Misfit-line density on a square mesa: a worked problem

Problem

A GaAsP film of thickness h = 200 nm is grown on (001) GaAs patterned into square mesas of side W = 100 µm, with edges along [1 1 0] and [1 −1 0]. Treat it as a model film with the following assumed parameters. All results below belong to this model.

• Areal density of dislocation sources, the same for every mesa size: ρ_s = 2 × 10⁵ cm⁻² = 0.00200 µm⁻².
• Tensile misfit: f = (a_substrate − a_film)/a_film = 0.1 %, where a is the unstrained lattice parameter.
• Burgers vectors along inclined ⟨1 0 1⟩ directions, of length b = 0.4 nm.
• Isotropic linear elasticity, with Poisson ratio ν = 0.3 and a shear modulus G that will cancel.

The premises are these.

1. Sources lie independently and uniformly on the mesa top. The side walls supply no dislocations, none enters from outside the mesa, and none multiplies.
2. Each source emits one half-loop. Its two threading arms glide apart and leave through opposite side walls, laying down one misfit line of length W in the interface.
3. The line runs along [1 1 0] or [1 −1 0], each with probability 1/2, independently of the other lines.
4. The in-plane edge component of each Burgers vector has the sign that relieves the misfit. The screw and out-of-plane components average to zero.
5. The film strain is taken as uniform over the mesa, and lines interact through this mean strain alone. An arm glides whenever lengthening its line lowers the energy. The energy per unit length of line is taken as

E_d = G b² (1 − ν cos²β) ln(h/b) / [4π(1 − ν)],

where β is the angle between the line and its Burgers vector.

Define the linear misfit density ρ of one direction as the mean length of line in that direction per unit interface area. For full-width lines it equals the mean number of lines crossed per unit length of a traverse perpendicular to them.

(a) Derive ρ as a function of W, and find ρ and the spacing 1/ρ.
(b) Find the strain relieved. Compare with mesas of side 25 µm and 400 µm.
(c) Check that the arms are driven all the way to the walls, and find the largest W for which this holds.
(d) Find the scatter of the density from mesa to mesa, and the side at which a fraction 0.9 of the mesas has no misfit line.
(e) Repeat (a) for sources that each have a single moving arm.

Solution

(a) Counting the lines

The mesa has area W², so its mean number of sources is

m = ρ_s W² = 0.00200 µm⁻² × (100 µm)² = 20.

By premises 2 and 3, each direction receives on average m/2 lines of length W. Their total length is ρ_s W³/2. Dividing by the area W² gives

ρ = ρ_s W/2.   (1)

The number of lines grows as W², while the width across which they are spread grows as W, so the density is proportional to W. With the data,

ρ = 0.00200 µm⁻² × 100 µm / 2 = 0.100 µm⁻¹ = 1000 cm⁻¹.

The mean mesa carries 10 lines in each direction, at a spacing 1/ρ = 10 µm. Both arms of every loop have left through the walls, so these loops leave no threading segment in the film.

(b) Strain relieved

Take a line along the unit vector t = (1, 1, 0)/√2, with Burgers vector b(1, 0, 1)/√2. Their scalar product gives cos β = 1/2, so β = 60°. The in-plane unit vector perpendicular to the line is (1, −1, 0)/√2, and the component of the Burgers vector along it is

b_e = b/2 = 0.200 nm.

Each line accommodates a length b_e of mismatch in the direction perpendicular to itself. A traverse of length W crosses on average ρW lines, so the plastic strain is δ = ρW b_e/W = ρ b_e. The two sets of lines give the same δ along the two mesa edges. With (1),

δ = ρ_s W b/4,   ε = f − δ,   (2)

where ε is the remaining biaxial elastic strain. Here

δ = 0.100 µm⁻¹ × 2.00 × 10⁻⁴ µm = 2.00 × 10⁻⁵,

which leaves ε = 9.80 × 10⁻⁴. Applying (1) and (2) to the three sizes gives:

W = 25 µm: ρ = 0.0250 µm⁻¹, spacing 40 µm, δ/f = 0.500 %
W = 100 µm: ρ = 0.100 µm⁻¹, spacing 10 µm, δ/f = 2 %
W = 400 µm: ρ = 0.400 µm⁻¹, spacing 2.50 µm, δ/f = 8 %

(c) Driving force and range of validity

Consider a mesa with density ρ in both directions. With a free top surface, Hooke's law gives the in-plane stress Mε, where M = 2G(1 + ν)/(1 − ν). Each of the two in-plane directions stores Mε²/2 per unit volume. The line length per unit area is 2ρ, so the energy per unit area is

U = M h (f − ρ b_e)² + 2ρ E_d.

The force on an arm is the energy released per unit length of new line:

F = −dU/d(2ρ) = M h b_e ε − E_d = M h b_e (ε − ε_c).

Inserting M, E_d, b_e = b/2 and cos²β = 1/4 into ε_c = E_d/(M h b_e) gives

ε_c = b (1 − ν/4) ln(h/b) / [4π(1 + ν) h].   (3)

With b/h = 0.4 nm / 200 nm and ln(h/b) = 6.21, this is ε_c = 7.04 × 10⁻⁴. As the lines form, the strain falls from f to 9.80 × 10⁻⁴, which is still above ε_c. The force stays positive throughout, as premise 2 requires.

The force vanishes when f − ρ b_e = ε_c, that is, at the density

ρ_eq = (f − ε_c)/b_e = 2.96 × 10⁻⁴ / 2.00 × 10⁻⁴ µm = 1.48 µm⁻¹.

Setting (1) equal to ρ_eq gives the limiting side

W* = 2ρ_eq/ρ_s = 2 × 1.48 µm⁻¹ / 0.00200 µm⁻² = 1.48 mm.

Equation (1) therefore holds under premises 1 to 5 for f > ε_c and W < W*. All three sizes in (b) meet these conditions. For W > W* the force would vanish before every source had completed a full-width line.

(d) Scatter and line-free mesas

By premise 1, the number N of sources on a mesa has the Poisson distribution exp(−m) mᴺ/N!. Given N, the probability that n lines lie in a chosen direction is N!/[n!(N − n)! 2ᴺ]. Multiply the two, put k = N − n and sum over k from 0 to ∞:

P(n) = exp(−m) [(m/2)ⁿ/n!] Σ (m/2)ᵏ/k! = exp(−m/2) (m/2)ⁿ/n!.

This is a Poisson distribution with mean and variance m/2. The density n/W on a single mesa thus has the mean (1) and the standard deviation

σ = √(m/2)/W = √(ρ_s/2) = 0.0316 µm⁻¹,

which is independent of W. The relative scatter σ/ρ falls as 1/W, and for W = 100 µm it is 31.6 %.

A mesa has no line in either direction when N = 0, which has probability

P₀ = exp(−ρ_s W²).

For W = 100 µm, P₀ = 2.06 × 10⁻⁹. Requiring P₀ = Y = 0.9 gives

W_Y = √[ln(1/Y)/ρ_s] = √(0.105 / 0.00200 µm⁻²) = 7.26 µm.

Smaller mesas have a larger line-free fraction.

(e) One moving arm

Replace premise 2 by a source that is a threading dislocation inherited from the substrate. Its part in the substrate stays fixed, and its part in the film glides to one wall, in a sense that is independent of its position. Measure the source position x from the opposite wall. The line has length W − x, and x is uniform between 0 and W, so the mean length is

(1/W) ∫₀ᵂ (W − x) dx = W/2.

Each direction still receives m/2 lines on average. Their length per unit area is

ρ₁ = (m/2)(W/2)/W² = ρ_s W/4 = 0.0500 µm⁻¹.

The density is again proportional to W, with half the slope of (1). A slope s of linear density against mesa side therefore corresponds to ρ_s = 2s for full-width lines, and to ρ_s = 4s for sources with one moving arm.

The mesa side W is varied in the figure, which shows ρ and ρ₁ on logarithmic axes for fixed ρ_s = 0.00200 µm⁻², h = 200 nm and f = 0.1 %. Both densities rise in proportion to W and stay a factor of 2 apart, while the scatter for full-width lines remains σ = 0.0316 µm⁻¹. The full-width density reaches ρ_eq = 1.48 µm⁻¹ at W* = 1.48 mm, beyond which (1) no longer holds.

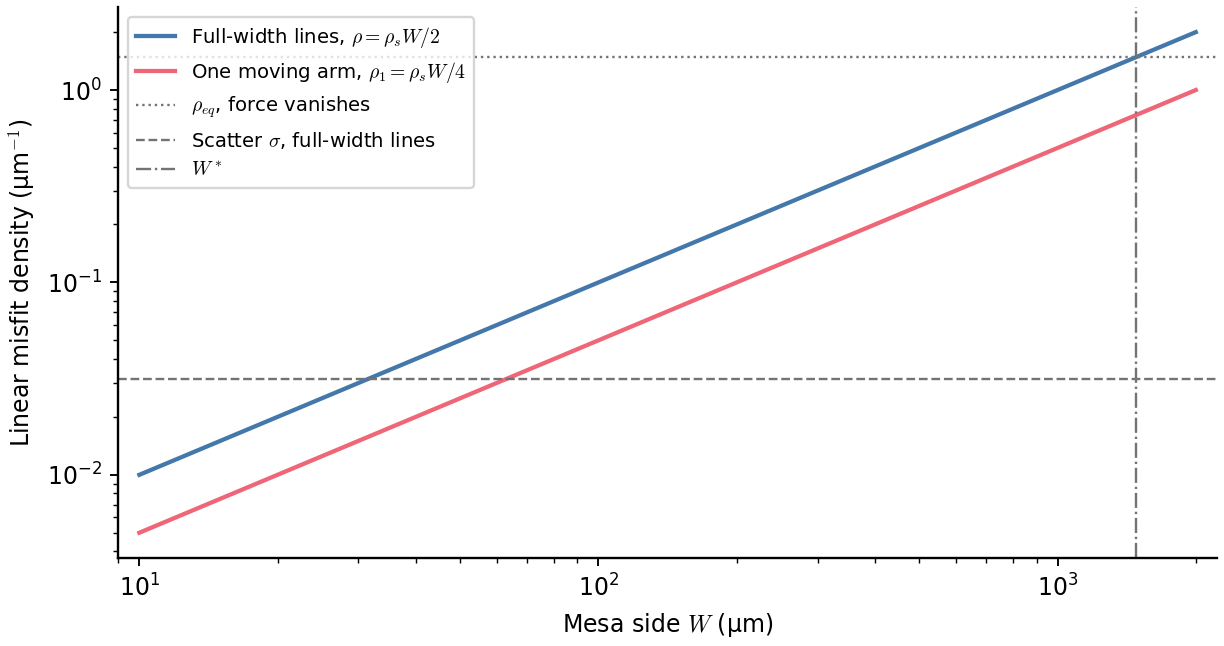

